Dear colleague,

The peaks of a quantum well in normal-emission photoemission follow from the boundary reflections, the thickness and the lifetime of the photohole. For $N$ atomic layers of spacing $t$ the result is

$$2k(E)Nt+\Phi=2\pi n,\qquad \delta E=\Gamma\,\eta\,\frac{1-R\,e^{-1/\eta}}{\sqrt R\,e^{-1/(2\eta)}},\qquad \eta=\frac{\lambda}{Nt},\quad \Gamma=\frac{\hbar v}{\lambda}.$$

Here $n$ is an integer, $\delta E$ is the full width at half maximum, $v$ is the group velocity along the normal, and $\lambda$ is the length over which the intensity of the hole wave falls by a factor $e$. $R$ is the product of the magnitudes of the two boundary reflection amplitudes, and $\Phi$ is the sum of their phases. I derive these formulas for a silver film on Fe(100) and then put numbers into a model of such a film.

## 1. Premises and conventions

The film fills $0<z<d$ with $d=Nt$. The vacuum is at $z<0$ and the iron at $z>d$. Energies $E$ are counted from the Fermi level, so occupied states have $E<0$. The time factor is $e^{-iEt'/\hbar}$, where $t'$ is time.

1. The in-plane wave vector is zero, and one band carries the motion along $z$. Its envelope function obeys an effective-mass equation with $E=-E_0+\hbar^2k^2/2m$, so $v=\hbar k/m>0$ for $k>0$.
2. The photohole has an energy-width parameter $\Gamma$. It enters the film's propagator through $E\to E+i\Gamma/2$. I keep the first order in $\Gamma$, except in the exponent that accumulates over the thickness.
3. The surface and the interface return waves with amplitudes $r_0$ and $r_d$, defined at $z=0$ and $z=d$. These amplitudes depend on $E$ but not on $N$.
4. The light is weak enough for the golden rule. The state is occupied, and inelastic background and instrumental broadening are left out.
5. The light couples the final state to the film in a region near the surface that is shallow compared with $\lambda$, and it couples to one direction of travel. Section 4 gives this premise its formula.
6. Across one peak, $v$, $\lambda$, $R$, $\Phi$ and the strength of the optical coupling are held constant.

## 2. From the golden rule to a propagator

Let $|f\rangle$ be the final state that reaches your detector, and let $D$ be the optical coupling operator. Apart from a constant factor, the photocurrent from initial states $|i\rangle$ is

$$I(E)=\sum_i|\langle f|D|i\rangle|^2\,\delta(E-E_i).$$

Define the source function $|s\rangle=D^\dagger|f\rangle$. Then $\langle f|D|i\rangle=\langle s|i\rangle$. For the retarded propagator $G(E)=(E+i0-H)^{-1}$, inserting the complete set of states gives

$$\langle s|G|s\rangle=\sum_i\frac{|\langle s|i\rangle|^2}{E+i0-E_i}.$$

The imaginary part of each denominator's inverse is $-\pi\delta(E-E_i)$. Therefore

$$I(E)=-\frac1\pi\,\mathrm{Im}\,\langle s|G(E)|s\rangle .$$

Premise 2 replaces $i0$ by $i\Gamma/2$ in the film. An isolated level then has a Lorentzian of full width $\Gamma$ instead of the delta function.

The complex energy makes the wave number complex. Write $q=k+i\kappa$. The imaginary part of $\hbar^2q^2/2m=E+E_0+i\Gamma/2$ is

$$\frac{\hbar^2k\kappa}{m}=\hbar v\kappa=\frac\Gamma2 .$$

The amplitude $e^{iqz}$ falls as $e^{-\kappa z}$, and its intensity falls as $e^{-2\kappa z}$. With the definition of $\lambda$ as an intensity length, $2\kappa=1/\lambda$, hence

$$\kappa=\frac1{2\lambda},\qquad \Gamma=\frac{\hbar v}{\lambda}.$$

The real part contains $k^2-\kappa^2$. Its second term is of second order in $\Gamma$ and is dropped.

## 3. The propagator between two reflecting boundaries

Without boundaries, the propagator solves

$$\left(\frac{\hbar^2}{2m}\frac{\partial^2}{\partial z^2}+\frac{\hbar^2q^2}{2m}\right)G_0(z,z')=\delta(z-z').$$

Integration across $z=z'$ requires the derivative of $G_0$ to jump by $2m/\hbar^2$. Waves leaving the source on both sides satisfy this with

$$G_0=\frac{m}{i\hbar^2q}\,e^{iq|z-z'|}\simeq\frac1{i\hbar v}\,e^{iq|z-z'|}.$$

The second form drops $\kappa$ beside $k$ in the prefactor, in accordance with premise 2.

The boundaries add one wave travelling inward and one travelling outward:

$$G=\frac1{i\hbar v}\left[e^{iq|z-z'|}+A\,e^{iqz}+B\,e^{iq(d-z)}\right].$$

At the surface, the inward wave is $r_0$ times everything that arrives from inside. At the interface, the outward wave is $r_d$ times everything that arrives there. These two conditions read

$$A=r_0\left(e^{iqz'}+B\,e^{iqd}\right),\qquad B=r_d\left(e^{iq(d-z')}+A\,e^{iqd}\right).$$

Introduce the factor acquired in one round trip,

$$w=r_0r_d\,e^{2iqd}.$$

Substituting $B$ into the first condition gives $A(1-w)=r_0e^{iqz'}+w\,e^{-iqz'}$. Substituting $A$ into the second gives $B$ in the same way. Thus

$$A=\frac{r_0e^{iqz'}+w\,e^{-iqz'}}{1-w},\qquad B=\frac{r_de^{iq(d-z')}+w\,e^{-iq(d-z')}}{1-w}.$$

The factor $1/(1-w)$ is the sum of all round trips, because $1/(1-w)=1+w+w^2+\dots$ for $|w|<1$. This is the interferometer in your film.

## 4. The photocurrent and the Airy function

Because the source is shallow compared with $\lambda$, I replace $q$ by $k$ in all factors that depend on $z$ or $z'$. The damping remains in $w$ and in $e^{2iqd}$. Define the two overlaps

$$s_+=\int s(z)\,e^{-ikz}\,dz,\qquad s_-=\int s(z)\,e^{ikz}\,dz,$$

which measure the coupling to the inward wave $e^{ikz}$ and to the outward wave $e^{-ikz}$.

Take first the direct term $e^{ik|z-z'|}=\cos k(z-z')+i\sin k|z-z'|$. Both kernels are real and symmetric, so each gives a real number between $\langle s|$ and $|s\rangle$. The sine therefore contributes to the imaginary part alone. The cosine is half the sum of $e^{ik(z-z')}$ and $e^{-ik(z-z')}$, which gives

$$\mathrm{Re}\iint s^*(z)\,e^{ik|z-z'|}s(z')\,dz\,dz'=\frac{|s_+|^2+|s_-|^2}{2}.$$

The terms with $w$ in $A$ and $B$ contain $e^{ik(z-z')}$ and $e^{-ik(z-z')}$. They contribute $|s_+|^2$ and $|s_-|^2$, each multiplied by $w/(1-w)$. The terms with a single reflection mix the two overlaps. Since $-\mathrm{Im}(X/i)=\mathrm{Re}\,X$, the total is

$$I=\frac1{\pi\hbar v}\,\mathrm{Re}\left[\left(|s_+|^2+|s_-|^2\right)\left(\frac12+\frac{w}{1-w}\right)+\frac{r_0s_+^*s_-+r_de^{2iqd}s_-^*s_+}{1-w}\right].$$

Premise 5 now means that $|s_-|$ is small enough beside $|s_+|$ for every term with $s_-$ to be dropped. Exchanging the roles of the two overlaps would leave the result below unchanged, with $s_-$ in place of $s_+$. What remains is

$$I=\frac{|s_+|^2}{2\pi\hbar v}\,\mathrm{Re}\,\frac{1+w}{1-w}.$$

Write $r_0r_d=R\,e^{i\Phi}$. Since $2iqd=2ikd-d/\lambda$, the round-trip factor has the magnitude and phase

$$w=g\,e^{i\varphi},\qquad g=R\,e^{-d/\lambda},\qquad \varphi=2kd+\Phi .$$

Multiplying numerator and denominator by $1-w^*$ gives the real part $(1-|w|^2)/|1-w|^2$. The denominator is

$$|1-w|^2=1+g^2-2g\cos\varphi=(1-g)^2+4g\sin^2\frac\varphi2 .$$

The photocurrent is therefore

$$I(E)=\frac{|s_+|^2}{2\pi\hbar v}\,P(\varphi),\qquad P(\varphi)=\frac{1-g^2}{(1-g)^2+4g\sin^2(\varphi/2)} .$$

This is the Airy lineshape. It also has the expansion $P=1+2\sum_{j\ge1}g^j\cos j\varphi$, obtained from the sum over round trips. Each cosine integrates to zero over a period, so the mean of $P$ over $2\pi$ is 1 for every $0\le g<1$. At constant prefactor, a loss in the film or at a boundary broadens the peaks in phase but preserves their area per period.

## 5. Peak positions

For $0<g<1$, the denominator of $P$ is smallest when $\sin(\varphi/2)=0$. With the prefactor constant across a peak, the maxima obey $\varphi=2\pi n$, which is

$$2k(E_n)\,Nt+\Phi(E_n)=2\pi n .$$

Suppose that two films with $N_1$ and $N_2$ layers have peaks at the same energy $E$, with integers $n_1$ and $n_2$. By premise 3 both have the same $\Phi(E)$. Subtracting their two conditions eliminates it:

$$k(E)=\frac{\pi\,(n_2-n_1)}{(N_2-N_1)\,t}.$$

Repeating this at several energies yields $k(E)$, and its slope yields $v=(1/\hbar)\,dE/dk$.

## 6. Peak width

The maximum of $P$ is $(1+g)/(1-g)$. The intensity is half of this when the two terms in the denominator are equal:

$$4g\sin^2\frac\varphi2=(1-g)^2 .$$

Measured from the peak, the solutions are $\varphi-2\pi n=\pm h$ with

$$h=2\arcsin\frac{1-g}{2\sqrt g}.$$

The argument must not exceed 1. This requires $g^2-6g+1\le0$, or $g\ge3-2\sqrt2$ for $g<1$. For smaller $g$, the minima between the peaks lie above half maximum and the width is undefined.

To pass from phase to energy, differentiate $\varphi$:

$$\frac{d\varphi}{dE}=\frac{2d}{\hbar v}+\frac{d\Phi}{dE}.$$

Premise 6 sets the second term to zero. For the parabolic band at constant $\Phi$, the energy is a quadratic function of $\varphi$. The difference of a quadratic function between two points placed symmetrically about $2\pi n$ equals the slope at the centre times their separation. The full width is therefore $2h$ divided by $2d/\hbar v$:

$$\delta E_{\rm A}=\frac{2\hbar v}{d}\arcsin\frac{1-g}{2\sqrt g},$$

where $v$ is taken at $E_n$. When the argument is small, the arcsine may be replaced by its argument:

$$\delta E=\frac{\hbar v}{d}\,\frac{1-g}{\sqrt g}.$$

Now insert $d=\lambda/\eta$, $\hbar v=\Gamma\lambda$ and $g=R\,e^{-1/\eta}$. The prefactor becomes $\Gamma\eta$, and

$$\boxed{\;\delta E=\Gamma\,\eta\,\frac{1-R\,e^{-1/\eta}}{\sqrt R\,e^{-1/(2\eta)}}\;}$$

This is the stated width.

## 7. Separating lifetime and boundary loss

The fraction in the box is $g^{-1/2}-g^{1/2}$, which is $2\sinh(-\tfrac12\ln g)$. Since $-\ln g=Nt/\lambda-\ln R$, the width can be written as

$$\delta E=\frac{2\hbar v}{Nt}\,\sinh\left[\frac12\left(\frac{Nt}{\lambda}-\ln R\right)\right].$$

For a small bracket, $\sinh x$ tends to $x$, and the two sources of width add:

$$\delta E\simeq\Gamma+\frac{\hbar v}{Nt}\,\ln\frac1R .$$

The first term is the lifetime width. The second is due to transmission or absorption at the boundaries, and at fixed energy it varies as $1/N$. For $R=1$ and $\eta\to\infty$ the boxed formula gives $\delta E\to\Gamma$.

You can also invert the hyperbolic sine without assuming a small bracket there:

$$2\,\mathrm{arsinh}\frac{Nt\,\delta E}{2\hbar v}=\frac{Nt}{\lambda}-\ln R .$$

For peaks at the same energy in films of different thickness, the right side is a straight line in $N$. Its slope is $t/\lambda$, and its intercept at $N=0$ is $-\ln R$. The velocity needed on the left comes from the peak positions, as shown in Section 5.

## 8. A model silver film on Fe(100)

Consider a film of 12 layers and a photon energy of 16 eV. The following model parameters are assumed: layer spacing $t=$ 0.2 nm, band bottom at $E_0=$ 6 eV below the Fermi level, effective mass equal to the free-electron mass, total reflection phase $\Phi=$ −1 rad, interface reflectivity $|r_d|=$ 0.8, and intensity length $\lambda=$ 15 nm. The model uses the same interface reflection for both spin directions of the iron. The resulting energies and widths belong to this model.

**Surface reflectivity.** The compiled work function of Ag(100) is 4.36 eV (Abhirup Patra 2017), and the model assigns it to the film. An occupied state lies below the vacuum level, so its wave decays into the vacuum and carries no current there. With a lossless surface barrier, the reflected current equals the incident current. Thus $|r_0|=1$, and $R=|r_d|=$ 0.8.

**Position.** The thickness is $d=Nt=$ 2.40 nm. The highest peak below the Fermi level has $n=$ 9. The phase condition gives

$$k_n=\frac{2\pi n-\Phi}{2d},\qquad E_n=-E_0+\frac{\hbar^2k_n^2}{2m},$$

with $k_n=$ 12.0 nm⁻¹ and $E_n=$ −0.523 eV. The photoelectron has the energy $E_n+h\nu$ above the Fermi level. Its kinetic energy just outside the surface is therefore $h\nu+E_n-W=$ 11.1 eV, where $W$ is the work function.

**Width.** At this energy, $\hbar v=\hbar^2k_n/m=$ 0.914 eV nm. It follows that $\Gamma=\hbar v/\lambda=$ 60.9 meV and $\eta=\lambda/d=$ 6.25. The round-trip amplitude is $g=R\,e^{-1/\eta}=$ 0.682, above the bound $3-2\sqrt2$. The boxed formula gives

$\delta E=$ **147 meV**.

The arcsine expression gives 148 meV, so the two widths agree within one percent for this film. The ratio $\kappa/k_n=1/(2k_n\lambda)$ is 0.00278, which is the small quantity dropped beside 1 in the propagator.

The additive form assigns 60.9 meV to the hole lifetime and 84.9 meV to the interface. In this model film, the interface therefore contributes more to the width of the highest occupied peak than the lifetime does.

The plot below shows the boxed width against the number of layers for a peak held at $E=$ −0.523 eV, together with the two terms of the additive form; $R=$ 0.8, $\lambda=$ 15 nm and $t=$ 0.2 nm are fixed. The interface term falls as $1/N$ and meets the constant lifetime term at $N=(\lambda/t)\ln(1/R)=$ 16.7. In thinner films the interface contributes more to the width, in thicker ones the lifetime does.

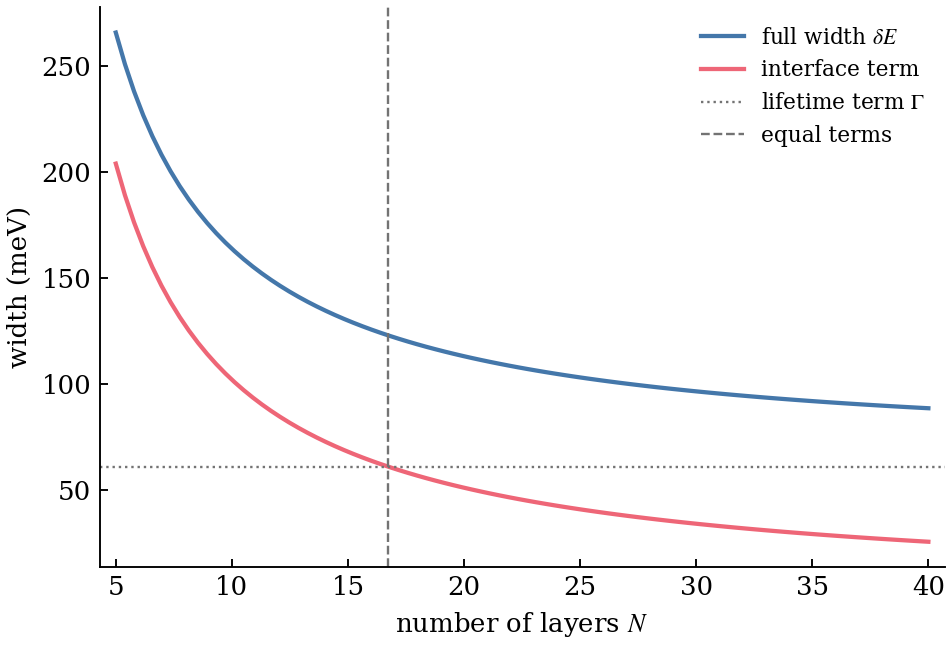

